## Can breakdown times reveal field enhancement above a partial path in Al₂O₃?

**Question.** I model an Al₂O₃ film of thickness $d$ as independent columns of $n$ cubic cells, all initially intact. Defects are permanent, and the first fully defective column breaks the film. In a column with $j$ defects, each intact cell fails at rate $Gc_j$, with $c_0=1$. At constant voltage $V$, each defective cell carries only $(1-s)V/n$, and the intact cells share the rest equally. Cell failure rates are exponential in the local field.

These readings are made for the exercise and rounded as data are. Errors are independent relative standard errors.

| Quantity | Value | Error |
|---|---|---|
| Thickness $d$ | 4.00 nm | 2% |
| Area $A$ | 10⁻⁶ cm² | taken as exact |
| Voltage $V$ | 3.20 V | taken as exact |
| Initial defect-density growth rate $r$ | 4.2 × 10¹⁵ cm⁻³ s⁻¹ | 5% |
| $b=\partial\ln r/\partial V$ | 2.50 V⁻¹ | 4% |
| Time $t_{10}$ to failed fraction $F=1/10$ | 580 s | 2% |
| Time $t_{63}$ to $F=1-1/e$ | 1010 s | 2% |

What are $n$, the cell edge $a$ and $s$?

**Answer.** Start with one column. With $j$ defects it has $n-j$ intact cells, so at leading order in time

$$\dot P_{j+1}=(n-j)Gc_jP_j,\qquad P_0=1.$$

Successive integration gives a factor $n!$ from the choice of cells and $1/n!$ from the time integrals. They cancel:

$$P_n=(Gt)^n\prod_{j=0}^{n-1}c_j=(GCt)^n,$$

where $C$ is the geometric mean of the $c_j$. For $N=A/a^2$ columns and small $P_n$, $F=1-e^{-NP_n}$. Hence

$$\ln[-\ln(1-F)]=n\ln t+\text{const},\qquad t_{63}=\frac{1}{GCN^{1/n}}.$$

Correlation leaves the slope at $n$ and divides the lifetime by $C$.

**1. Cell count.** The two times give the slope

$$\beta=\frac{-\ln\ln(10/9)}{\ln(t_{63}/t_{10})},\qquad \sigma_\beta=\frac{\sqrt2\,\beta\,\epsilon_t}{\ln(t_{63}/t_{10})},$$

where $\epsilon_x$ denotes the relative error of $x$, with $\epsilon_t$ for either time. Numerically, $\beta=$ 4.06 ± 0.21. The integers 3 and 5 lie more than four standard errors away, so I take $n=4$. Then $a=d/n=$ 1 nm, with relative error 2%.

**2. Mean acceleration.** Initially $r=G/a^3$, so $G=ra^3=$ 4.20 × 10⁻⁶ s⁻¹, and

$$\ln C=-\ln(ra^3t_{63})-\frac1n\ln\frac{A}{a^2}.$$

Thickness enters through both $G$ and $N$. Differentiating at fixed $n$ gives

$$\sigma_{\ln C}^2=\epsilon_r^2+\epsilon_t^2+\left(3-\frac2n\right)^2\epsilon_d^2.$$

Thus $\ln C=$ 0.858 ± 0.073, and correlation shortens the lifetime by a factor $C=$ 2.36.

Time $t$ runs along the logarithmic axis of the plot, which shows the leading-order $\ln[-\ln(1-F)]$ with the inferred $C$ and with $C=1$, at fixed $n=4$, $d=$ 4.00 nm, $A=$ 10⁻⁶ cm², $V=$ 3.20 V and $r=$ 4.2 × 10¹⁵ cm⁻³ s⁻¹. The two lines are parallel, so the slope alone does not reveal the correlation. It shows in the shift along the time axis: $F=1-1/e$ is reached at 1010 s instead of 2380 s.

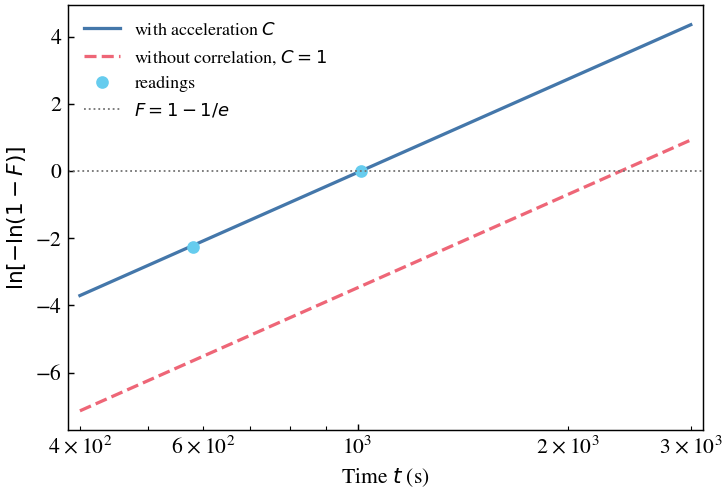

**3. Released voltage.** Voltage conservation gives the field in the intact cells:

$$E_j=\frac Vd\left(1+\frac{sj}{n-j}\right).$$

The exponential field law has exponent $bV$ at the initial field, so $c_j=\exp[sbVj/(n-j)]$. Since $\sum_{j=0}^{n-1}j/(n-j)=n(H_n-1)$, with $H_n=\sum_{k=1}^n1/k$,

$$s=\frac{\ln C}{bV(H_n-1)},\qquad
\left(\frac{\sigma_s}{s}\right)^2=\left(\frac{\sigma_{\ln C}}{\ln C}\right)^2+\epsilon_b^2.$$

The result is **$s=$ 0.0989 ± 0.0094**. The accelerations $c_1,c_2,c_3$ are 1.30, 2.21 and 10.7.

**Check on the early-time step.** Solving the full five-state column equations with these rates gives $NP_4=$ 0.981 at $t_{63}$, instead of 1. At leading order, restoring 1 raises $\ln C$ by $-\ln(NP_4)/4=$ 0.0049, which is smaller than $\sigma_{\ln C}$.